Residual strain of a thick film relaxed by two edge-dislocation arrays: limits and scaling

(a) Energy

A film of thickness h with a free surface lies on a semi-infinite substrate. The misfit f > 0 is the magnitude of its strain when coherent. Both solids are linearly elastic and isotropic, with the same shear modulus G and Poisson ratio ν > 0. The interface holds two orthogonal arrays of edge dislocations with spacing p and in-plane Burgers vector of length b ≪ h. They relieve the strain δ = b/p and leave the mean strain ε = f − δ. Crossings are assigned no energy.

The mean strain stores Mhε² per unit area, with M = 2G(1 + ν)/(1 − ν). The periodic fields of the two arrays have zero mean and vary along orthogonal directions, so they give no cross terms. If w is their energy per unit line length, the energy per unit area is

U = Mhε² + 2w/p.  (1)

The periodic slip of one array is a sawtooth in the coordinate x across its lines. Harmonic n has wavenumber k = 2πn/p and amplitude s = b/(πn). In an unbounded solid, superposing the dislocation stress Gb/[2π(1 − ν)x] gives the shear amplitude τ = Gks/[2(1 − ν)]. The harmonic therefore stores pτs/4 = K/n per unit line length, where K = Gb²/[4π(1 − ν)]. The core cuts off the sum at n of order p/b. We take the result to be K ln(cp/b), with a constant c describing the core.

(b) Effect of the free surface

Let y be the height above the interface and u = kh. A harmonic has an Airy stress function proportional to y exp(−k|y|) cos kx. Adding [(1 − 2u)(h − y) − h] exp(ky − 2u) cos kx frees the surface of traction. It multiplies the interface shear stress, and hence the energy, by 1 − (1 − 2u + 2u²) exp(−2u). Summing over n, with q = 4πh/p and z = exp(−q), gives

w = K[ln(cp/b) − S],
S = −ln(1 − z) − qz/(1 − z) + q²z/[2(1 − z)²].  (2)

(c) Dimensional analysis and equilibrium

G multiplies all of U, so the equilibrium strain is a function of h/b, f, ν and c. Define the strain scale

λ = b/[8π(1 + ν)h].

Since q is proportional to δ, the condition dU/dδ = 0 reads

ε = λ[ln(c/δ) − 1 − d(qS)/dq].  (3)

The term −1 arises because added dislocations shorten the cutoff p of those already present.

(d) Thick film, p ≪ h

For large q the surface term adds λq³ exp(−q)/2 to leading order. At p = h its full contribution to the bracket is 0.0022, and we drop it for p ≪ h. Then d²U/dδ² = 2Mh(1 − λ/δ). This is positive because λ/δ = p/[8π(1 + ν)h], so the solution is a minimum.

Put η = λ/f and L = ln(c/f) − 1. Equation (3) becomes ε/f = η[L − ln(1 − ε/f)]. Iteration for η ≪ 1 and η|L| ≪ 1 gives

ε = λL[1 + η + (1 + L/2)η² + …].  (4)

The leading term is

ε ≈ b[ln(c/f) − 1]/[8π(1 + ν)h].  (5)

This is a pure 1/h tail. It contains no ln h because the cutoff p saturates at b/f. The first correction is of order 1/h², and the premise p ≪ h becomes h ≫ b/f.

(e) Dilute arrays, p ≫ h

For small q, S = −ln q − 1/2 + q + O(q²). Hence w ≈ K(Λ − q), with Λ = ln(4πch/b) + 1/2, and (3) gives ε ≈ λ(Λ − 2q). Using λq = δ/[2(1 + ν)],

δ ≈ (1 + 1/ν)(f − λΛ),  ε ≈ λΛ − (f − λΛ)/ν.  (6)

The first dislocations lower the energy when f > λΛ. The equality f = λΛ defines the critical misfit at given h, and its larger root in h is the critical thickness. The two asymptotes of w, KΛ and K ln(cp/b), cross at p = 4π exp(1/2)h = 20.7h.

(f) The other parameters

Misfit: at fixed h the coherent strain ε = f rises to λΛ. It then falls with initial slope −1/ν and, for f ≫ b/h, decreases logarithmically according to (5). It vanishes at f = c exp(−1); beyond this the model over-relaxes, with δ > f.

Core: doubling c adds λ ln 2 to (5).

Poisson ratio: between ν → 0 and ν = 1/2, (5) falls by one third.

(g) Numbers

As a model of h = 300 nm of α-Sn on Ge(001), assume f = 0.13, b = 0.4 nm and c = 1. Assume also that both solids have G = (C₁₁ − C₁₂)/2 and ν = C₁₂/(C₁₁ + C₁₂), formed from the compiled Ge values C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015). The results are those of this model.

Then ν = 0.271, M = 141 GPa, L = 1.04 and λ = 4.17 × 10⁻⁵. Equation (5) gives

ε = 4.34 × 10⁻⁵,

with spacing p = 3.08 nm and mean stress Mε = 6.13 MPa. Doubling c would raise ε by 67 percent. The critical misfit at this thickness is λΛ = 4.03 × 10⁻⁴, which is 9.28 times the residual strain.

The misfit f is varied in the plot of the residual strain, with h = 300 nm, b = 0.4 nm, c = 1 and ν = 0.271 held fixed. The film stays coherent, ε = f, up to the cusp at λΛ = 4.03 × 10⁻⁴, beyond which the numerical solution of (3) falls steeply as the first dislocations enter. Once p is smaller than h, it approaches the logarithmic decrease of (5), a straight line on these axes.

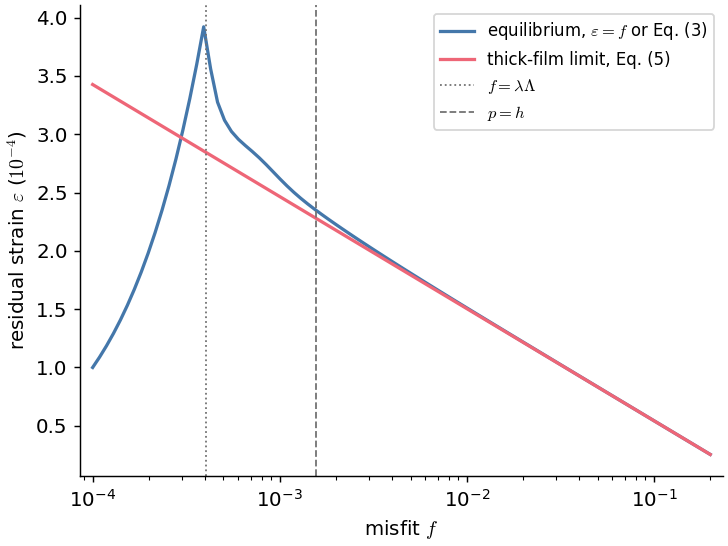

Solving (3) numerically shows that its relative excess over (5) follows η, as (4) predicts:

h = 10 nm: ε = 0.00132, excess 0.00977, η = 0.00963
h = 30 nm: ε = 4.36 × 10⁻⁴, excess 0.00323, η = 0.00321
h = 300 nm: ε = 4.34 × 10⁻⁵, excess 3.21 × 10⁻⁴, η = 3.21 × 10⁻⁴

The formal critical thickness, 0.245 nm, is smaller than b and lies outside the premise b ≪ h. The scale for the onset of the tail is b/f = 3.08 nm. The film is 97.5 times thicker than this and lies in the 1/h regime.